# Dipole series of H⁻ resonances below degenerate hydrogen thresholds

**Conventions.** Hartree atomic units are used unless a unit is written. The proton is fixed and the Hamiltonian is nonrelativistic, so the hydrogen levels $E_n=-1/(2n^2)$ are degenerate in $l$. Electron 1 is bound in level $n$ with orbital momentum $l_1$. Electron 2 is at distance $r$ with orbital momentum $l_2$. The two couple to total $L$. The total energy is $E=E_n+k^2/2$, and below threshold $k=i\kappa$ with $\kappa>0$ for a bound state.

**Model.** Beyond a radius $r_0$ the text keeps the channels of one level $n$ and the terms of the interaction up to $r^{-2}$. Exchange is confined to $r<r_0$. The inner region enters through boundary conditions at $r_0$ that do not depend on energy near the threshold.

For $r>r_1$ the potential of electron 2 is
$$\frac1{r_{12}}-\frac1r=\frac{r_1\cos\theta_{12}}{r^2}+O(r^{-3}).$$
Write the wave function as a sum of channel functions times $F_i(r)/r$. Projection on the channels gives
$$F''-\frac{A}{r^2}F+k^2F=0,\qquad A_{ij}=l_2(l_2+1)\,\delta_{ij}+2\,\langle i|r_1\cos\theta_{12}|j\rangle .$$
No spin appears in $A$, so singlet and triplet share its eigenvalues.

## Problem 1. The matrix for n = 2, L = 0

Find $A$ and its eigenvalues for the channels $(2s,s)$ and $(2p,p)$.

**Solution.** The radial functions are
$$R_{20}=\tfrac1{\sqrt2}\left(1-\tfrac r2\right)e^{-r/2},\qquad R_{21}=\tfrac1{2\sqrt6}\,r\,e^{-r/2}.$$
Their dipole integral is
$$\int_0^\infty R_{20}R_{21}r^3dr=\frac{1}{4\sqrt3}\left(4!-\tfrac12\,5!\right)=-3\sqrt3 .$$
With $x=\cos\theta_{12}$, the addition theorem turns the $L=0$ angular states into $\sqrt{2l+1}\,P_l(x)$, up to a sign choice, normalised under $\frac12\int_{-1}^1dx$. Then
$$\tfrac12\int_{-1}^{1}x\cdot\sqrt3\,x\,dx=\tfrac1{\sqrt3}.$$
The off-diagonal element is $2(-3\sqrt3)/\sqrt3=-6$, so
$$A=\begin{pmatrix}0&-6\\-6&2\end{pmatrix},\qquad \mu^2-2\mu-36=0,\qquad \mu_\pm=1\pm\sqrt{37}.$$
The lower eigenvalue is −5.08. It is negative: the degenerate coupling outweighs the centrifugal term in this eigenchannel.

## Problem 2. The matrix for n = 2, L = 1, odd parity

Repeat the calculation for $(2s,p)$, $(2p,s)$ and $(2p,d)$.

**Solution.** Let $\mathbf n_1,\mathbf n_2$ be the unit vectors to the electrons, with $x=\mathbf n_1\cdot\mathbf n_2$. An $L=1$ state is a vector function $\mathbf V(\mathbf n_1,\mathbf n_2)$. Its $M=0$ member is proportional to $V_z$. Rotational averaging gives $\langle V_zW_z\rangle=\frac13\langle\mathbf V\cdot\mathbf W\rangle$, so scalar products may be taken as $\langle\mathbf V\cdot\mathbf W\rangle$. The normalised states are
$$\mathbf u_{sp}=\mathbf n_2,\qquad \mathbf u_{ps}=\mathbf n_1,\qquad \mathbf u_{pd}=\frac{3x\,\mathbf n_2-\mathbf n_1}{\sqrt2}.$$
The last is linear in $\mathbf n_1$ and a traceless quadratic form in $\mathbf n_2$, as $l_1=1$, $l_2=2$ requires. With $\langle x^2\rangle=\frac13$,
$$\langle\mathbf u_{ps}|x|\mathbf u_{sp}\rangle=\langle x^2\rangle=\tfrac13,\qquad \langle\mathbf u_{pd}|x|\mathbf u_{sp}\rangle=\frac{\langle 2x^2\rangle}{\sqrt2}=\frac{\sqrt2}{3}.$$
Multiplication by $2(-3\sqrt3)$ gives
$$A=\begin{pmatrix}2&-2\sqrt3&-2\sqrt6\\-2\sqrt3&0&0\\-2\sqrt6&0&6\end{pmatrix}.$$
The characteristic polynomial factors:
$$\mu(\mu-2)(\mu-6)-12(\mu-6)-24\mu=(\mu-2)(\mu^2-6\mu-36).$$
The eigenvalues are $2$ and $3\pm3\sqrt5$. One is negative, $3-3\sqrt5$, with the value −3.71.

## Problem 3. When is an eigenchannel oscillatory?

Decouple the outer equations and find the condition for infinitely many nodes at $k=0$.

**Solution.** $A$ is real, symmetric and independent of $r$. All channels have the same $k^2$, since their thresholds coincide. A constant orthogonal matrix $U$ therefore diagonalises the whole system. Each eigenchannel obeys
$$f''+\left(k^2-\frac{\mu}{r^2}\right)f=0,\qquad \mu=\lambda(\lambda+1).$$
At $k=0$ the trial form $f=r^{\lambda+1}$ solves it, with
$$\lambda=-\tfrac12\pm\sqrt{\mu+\tfrac14}.$$
For $\mu>-\frac14$ a real solution combines two real powers and has at most one node. At $\mu=-\frac14$ it is $\sqrt r\,(c_1+c_2\ln r)$, again with at most one node. For $\mu<-\frac14$,
$$\lambda=-\tfrac12\pm ia,\qquad a=\sqrt{-\mu-\tfrac14},\qquad f\propto\sqrt r\,\sin\!\left(a\ln\frac r{r_0}+\delta\right).$$
Its nodes are spaced by the factor $e^{\pi/a}$ in $r$, without end.

The attractive eigenchannels of Problems 1 and 2 have

- $L=0$: $a=\sqrt{\sqrt{37}-\frac54}$, which is 2.198;
- $L=1$: $a=\sqrt{3\sqrt5-\frac{13}4}$, which is 1.860.

## Problem 4. The series of bound levels

Retain one attractive eigenchannel. Let the inner region fix a real phase $\delta$ in the last formula. Find the levels with $\kappa r_0\ll1$.

**Solution.** The solution that decays at large $r$ is $f=\sqrt r\,K_{ia}(\kappa r)$. Use
$$K_\nu(z)=\frac\pi2\,\frac{I_{-\nu}(z)-I_\nu(z)}{\sin\pi\nu},\qquad I_\nu(z)\to\frac{(z/2)^\nu}{\Gamma(1+\nu)}\quad(z\to0).$$
With $\nu=ia$, $\gamma=\arg\Gamma(1+ia)$ and $|\Gamma(1+ia)|^2=\pi a/\sinh\pi a$, this becomes
$$K_{ia}(z)\to-\sqrt{\frac{\pi}{a\sinh\pi a}}\;\sin\!\left(a\ln\frac z2-\gamma\right).$$
Matching to the inner phase requires, for integer $m$,
$$a\ln\frac{\kappa r}{2}-\gamma=a\ln\frac r{r_0}+\delta-m\pi .$$
The radius $r$ cancels, and
$$\kappa_m=\frac2{r_0}\exp\frac{\gamma+\delta-m\pi}{a},\qquad B_m=\frac{\kappa_m^2}2 .$$
Increasing $m$ lowers $\kappa_m$, so the condition $\kappa r_0\ll1$ admits an infinite sequence. Its ratio is free of $r_0$ and $\delta$:
$$\boxed{\frac{B_m}{B_{m+1}}=e^{2\pi/a}}$$
For $n=2$ the ratio is 17.4 for $L=0$ and 29.3 for $L=1$ with odd parity. The decay length $1/\kappa_m$ grows by the square root of this ratio from one member to the next.

## Problem 5. The widths

Lower hydrogen levels are open, so the levels decay. Find the widths.

**Solution.** Impose outgoing waves in all open channels and eliminate them. The phase in the closed eigenchannel becomes complex, $\delta=\delta_r+i\eta$. Near threshold the open-channel momenta are taken as constant, so $\delta$ stays independent of energy.

The sign of $\eta$ follows from the flux. For $f=\sqrt r\,\sin(a\ln(r/r_0)+\delta)$,
$$\operatorname{Im}(f^*f')=-\tfrac a2\sinh2\eta .$$
Loss into the inner region needs a negative value, hence $\eta>0$.

The matching condition of Problem 4 is analytic in $\kappa$. It now gives $\kappa_m=|\kappa_m|e^{i\eta/a}$, and
$$E-E_n=-\tfrac12|\kappa_m|^2e^{2i\eta/a}=-B_m-\tfrac i2\Gamma_m .$$
Here $B_m$ is the distance of the resonance below threshold. For $2\eta/a<\pi/2$ it is positive, and
$$B_m=\tfrac12|\kappa_m|^2\cos\frac{2\eta}a,\qquad \Gamma_m=|\kappa_m|^2\sin\frac{2\eta}a,\qquad \frac{\Gamma_m}{B_m}=2\tan\frac{2\eta}a .$$
Since $|\kappa_m|^2$ falls by $e^{2\pi/a}$ at each step, distances and widths form geometric series with the same ratio. The width divided by the spacing to the next member is constant along the series.

## Problem 6. Excitation just above threshold

Find the probability of exciting level $n$ through the attractive eigenchannel for $kr_0\ll1$.

**Solution.** First send a wave inward in this eigenchannel, with no incoming wave in the lower open channels. The complex phase $\delta_r+i\eta$ of Problem 5 then describes the inner boundary. From $J_\nu(z)\to(z/2)^\nu/\Gamma(1+\nu)$ at small $z$, the matched solution is
$$f\propto\sqrt r\left[e^{iX}J_{ia}(kr)-e^{-iX}J_{-ia}(kr)\right],$$
$$X=\xi+i\eta,\qquad \xi=\delta_r+\gamma-a\ln\frac{kr_0}2 .$$
At large $z$, $J_\nu(z)\to\sqrt{2/\pi z}\,\cos(z-\frac{\nu\pi}2-\frac\pi4)$. The outgoing and incoming amplitudes are then, apart from a common factor and phases,
$$w_{\rm out}=e^{iX+\pi a/2}-e^{-iX-\pi a/2},\qquad w_{\rm in}=e^{iX-\pi a/2}-e^{-iX+\pi a/2}.$$
Their squared moduli are
$$|w_{\rm out}|^2=2\cosh(\pi a-2\eta)-2\cos2\xi,\qquad |w_{\rm in}|^2=2\cosh(\pi a+2\eta)-2\cos2\xi .$$
The lost fraction goes to the lower channels:
$$\boxed{P=1-\frac{|w_{\rm out}|^2}{|w_{\rm in}|^2}=\frac{2\sinh(\pi a)\sinh(2\eta)}{\cosh(\pi a+2\eta)-\cos2\xi}}$$
The $S$ matrix is symmetric by time reversal. Hence $P$ is also the sum, over the lower open channels $j$, of the probabilities $P_j$ for exciting level $n$ from $j$. The inner solution without incoming waves in the lower channels is unique up to a factor and independent of energy. The loss therefore divides among them in constant fractions, and every $P_j$ is proportional to $P$.

For a target in $1s$ the partial cross section, at total $L$ and total spin $S$, is
$$\sigma=\frac{\pi}{k_0^2}\,\frac{(2L+1)(2S+1)}4\,P_{1s},$$
where $k_0$ is the incident momentum. At the threshold of $n\ge2$, $k_0$ is not zero. So if the $1s$ channel takes part in the loss, $\sigma$ stays between two positive finite bounds as $k\to0$. It has no limit there: $\cos2\xi$ runs through its full range each time $k^2$ drops by $e^{2\pi/a}$. The ratio that spaces the resonances below threshold also sets the period above it.

The relative modulation follows from the extremes $\cos2\xi=\pm1$:
$$\frac{P_{\max}-P_{\min}}{P_{\max}+P_{\min}}=\frac1{\cosh(\pi a+2\eta)}<\frac1{\cosh\pi a}.$$
For $n=2$, $L=0$ the upper bound is 0.200 percent.

## Problem 7. The matrix for n = 3, L = 0

Find $A$ for $(3s,s)$, $(3p,p)$, $(3d,d)$ and count its attractive eigenchannels.

**Solution.** With $\rho=2r/3$,
$$R_{30}=\frac{6-6\rho+\rho^2}{9\sqrt3}e^{-\rho/2},\qquad R_{31}=\frac{\rho(4-\rho)}{9\sqrt6}e^{-\rho/2},\qquad R_{32}=\frac{\rho^2}{9\sqrt{30}}e^{-\rho/2}.$$
Since $r^3dr=(3/2)^4\rho^3d\rho$,
$$\langle3s|r|3p\rangle=\frac{24\cdot4!-30\cdot5!+10\cdot6!-7!}{48\sqrt2}=-9\sqrt2,$$
$$\langle3p|r|3d\rangle=\frac{4\cdot6!-7!}{96\sqrt5}=-\frac{9\sqrt5}2 .$$
The angular factors are $1/\sqrt3$, as in Problem 1, and
$$\tfrac12\int_{-1}^1\sqrt3\,x\cdot x\cdot\sqrt5\,P_2(x)\,dx=\frac2{\sqrt{15}}.$$
Hence
$$A=\begin{pmatrix}0&-6\sqrt6&0\\-6\sqrt6&2&-6\sqrt3\\0&-6\sqrt3&6\end{pmatrix},$$
$$p(\mu)=\mu(\mu-2)(\mu-6)-6^3(\mu-6)-3\cdot6^2\mu=0 .$$
The signs of $p$ locate the roots. It tends to $-\infty$ at the far left, $p(0)=6^4>0$, $p(6)=-3\cdot6^3<0$, and it tends to $+\infty$ at the far right. One root is negative and two are positive. The negative root is −16.20, below $-\frac14$, so there is one attractive eigenchannel. It has
$$a=\sqrt{-\mu-\tfrac14},$$
with the value 3.994, and the series ratio $e^{2\pi/a}$ is 4.82.

## Problem 8. The matrix for n = 3, L = 1, odd parity

Find the attractive eigenchannels among $(3s,p)$, $(3p,s)$, $(3p,d)$, $(3d,p)$, $(3d,f)$.

**Solution.** Add $\mathbf u_{dp}=(3x\,\mathbf n_1-\mathbf n_2)/\sqrt2$ to the states of Problem 2. Exchange of the two vectors gives $\langle\mathbf u_{dp}|x|\mathbf u_{ps}\rangle=\sqrt2/3$. With $\langle x^4\rangle=\frac15$,
$$\langle\mathbf u_{pd}|x|\mathbf u_{dp}\rangle=\tfrac12\langle9x^4-5x^2\rangle=\tfrac1{15}.$$
The factor $x$ changes $l_1$ and $l_2$ by one unit each. At $L=1$, $x\,\mathbf u_{pd}$ therefore contains the states $sp$, $dp$ and $df$. Its squared norm is $\frac12\langle3x^4+x^2\rangle=\frac7{15}$. The squared coefficient of $df$ is what remains:
$$\frac7{15}-\frac29-\frac1{15^2}=\frac6{25}.$$
Its sign is chosen positive through the phase of $\mathbf u_{df}$. With the radial integrals of Problem 7,
$$A=\begin{pmatrix}2&-6\sqrt2&-12&0&0\\-6\sqrt2&0&0&-3\sqrt{10}&0\\-12&0&6&-3/\sqrt5&-9\sqrt{6/5}\\0&-3\sqrt{10}&-3/\sqrt5&2&0\\0&0&-9\sqrt{6/5}&0&12\end{pmatrix}.$$
Diagonalisation gives two eigenvalues below $-\frac14$:

| $\mu$ | $a$ | $e^{2\pi/a}$ |
|---|---|---|
| −14.90 | 3.827 | 5.16 |
| −5.220 | 2.229 | 16.8 |

If the inner region does not mix these two eigenchannels, Problems 4 and 5 apply to each, and two geometric series converge on the same threshold.

The plot below shows the series ratio $e^{2\pi/a}$ against the eigenvalue $\mu$, with the attractive eigenchannels of Problems 1, 2, 7 and 8 marked. The ratio rises as $\mu$ approaches $-\frac14$ from below, so weaker attraction gives a sparser series. The second $n=3$, $L=1$ eigenchannel lies close to the $n=2$, $L=0$ one, while the other two $n=3$ eigenchannels have much denser series.

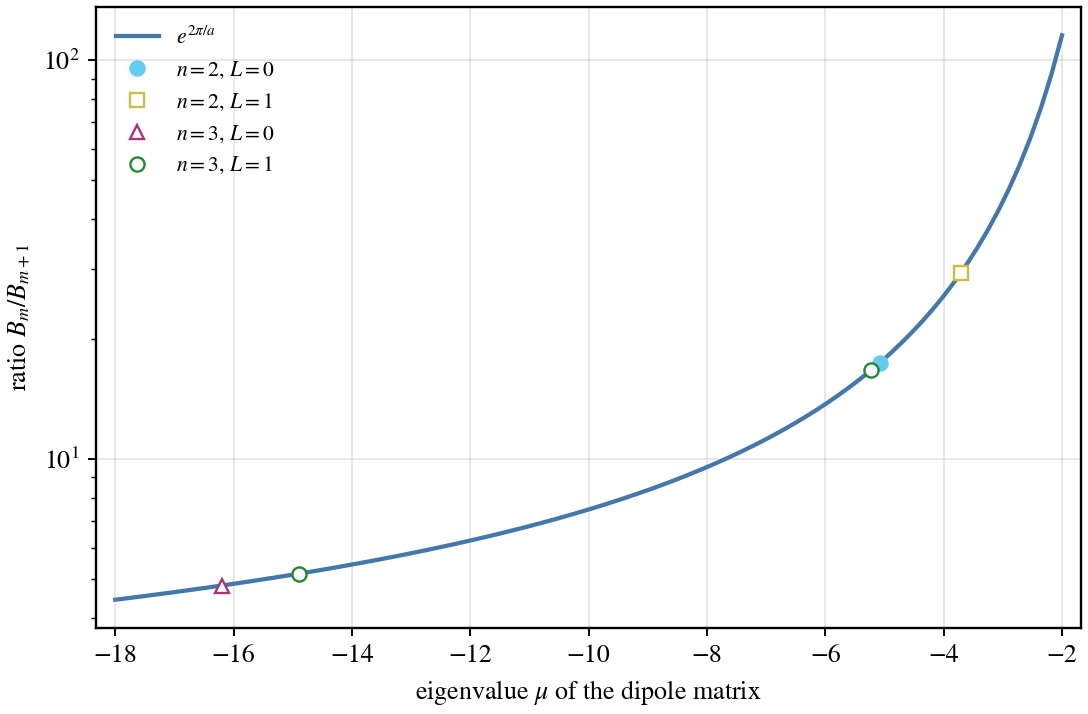

## Problem 9. The L = 0 series of H⁻ below n = 3

The first model member, labelled $m=1$, is assumed to lie 10 meV below the $n=3$ threshold with an assumed width of 1 meV. It is taken to satisfy $|\kappa_1|r_0\ll1$. Equality of the $3s$, $3p$ and $3d$ thresholds is assumed to hold for members with $B_m$ above 0.01 meV. Find the following members, their number, and the excitation of $n=3$ at threshold.

**Solution.** The single attractive eigenchannel of Problem 7 gives
$$B_m=B_1e^{-2\pi(m-1)/a},\qquad \Gamma_m=\Gamma_1e^{-2\pi(m-1)/a}.$$

| $m$ | $B_m$ (meV) | $\Gamma_m$ (meV) |
|---|---|---|
| 1 | 10 | 1 |
| 2 | 2.07 | 0.207 |
| 3 | 0.430 | 0.0430 |
| 4 | 0.0892 | 0.00892 |

The number of members above the floor $B_f$, counted from $m=1$, is
$$N=1+\left\lfloor\frac a{2\pi}\ln\frac{B_1}{B_f}\right\rfloor ,$$
which is 5.

The loss parameter follows from Problem 5:
$$\eta=\frac a2\arctan\frac{\Gamma_1}{2B_1},$$
with the value 0.0998. The same parameter fixes the threshold excitation. At $\cos2\xi=0$ the probability $P$, summed over the open channels of $n=1$ and $n=2$, is 0.329. Its relative modulation in $\ln k$ is 5.83 × 10⁻⁶.

The outgoing wave belongs to one eigenvector of $A$, so the final $3s$, $3p$ and $3d$ populations are in the ratio of its squared components. The first and last rows of $Av=\mu v$ give
$$v_s:v_p:v_d=-\frac{6\sqrt6}{\mu}:1:\frac{6\sqrt3}{6-\mu}.$$
The fractions are 0.403 for $3s$, 0.490 for $3p$ and 0.107 for $3d$.

The ratio 4.82 and the three fractions follow from the dipole matrix alone. The energies, widths, member count and excitation probability also rest on the assumed first member and floor. In this model the resonances accumulate at the $n=3$ threshold from below, and the excitation probability continues above it with the same logarithmic period in energy.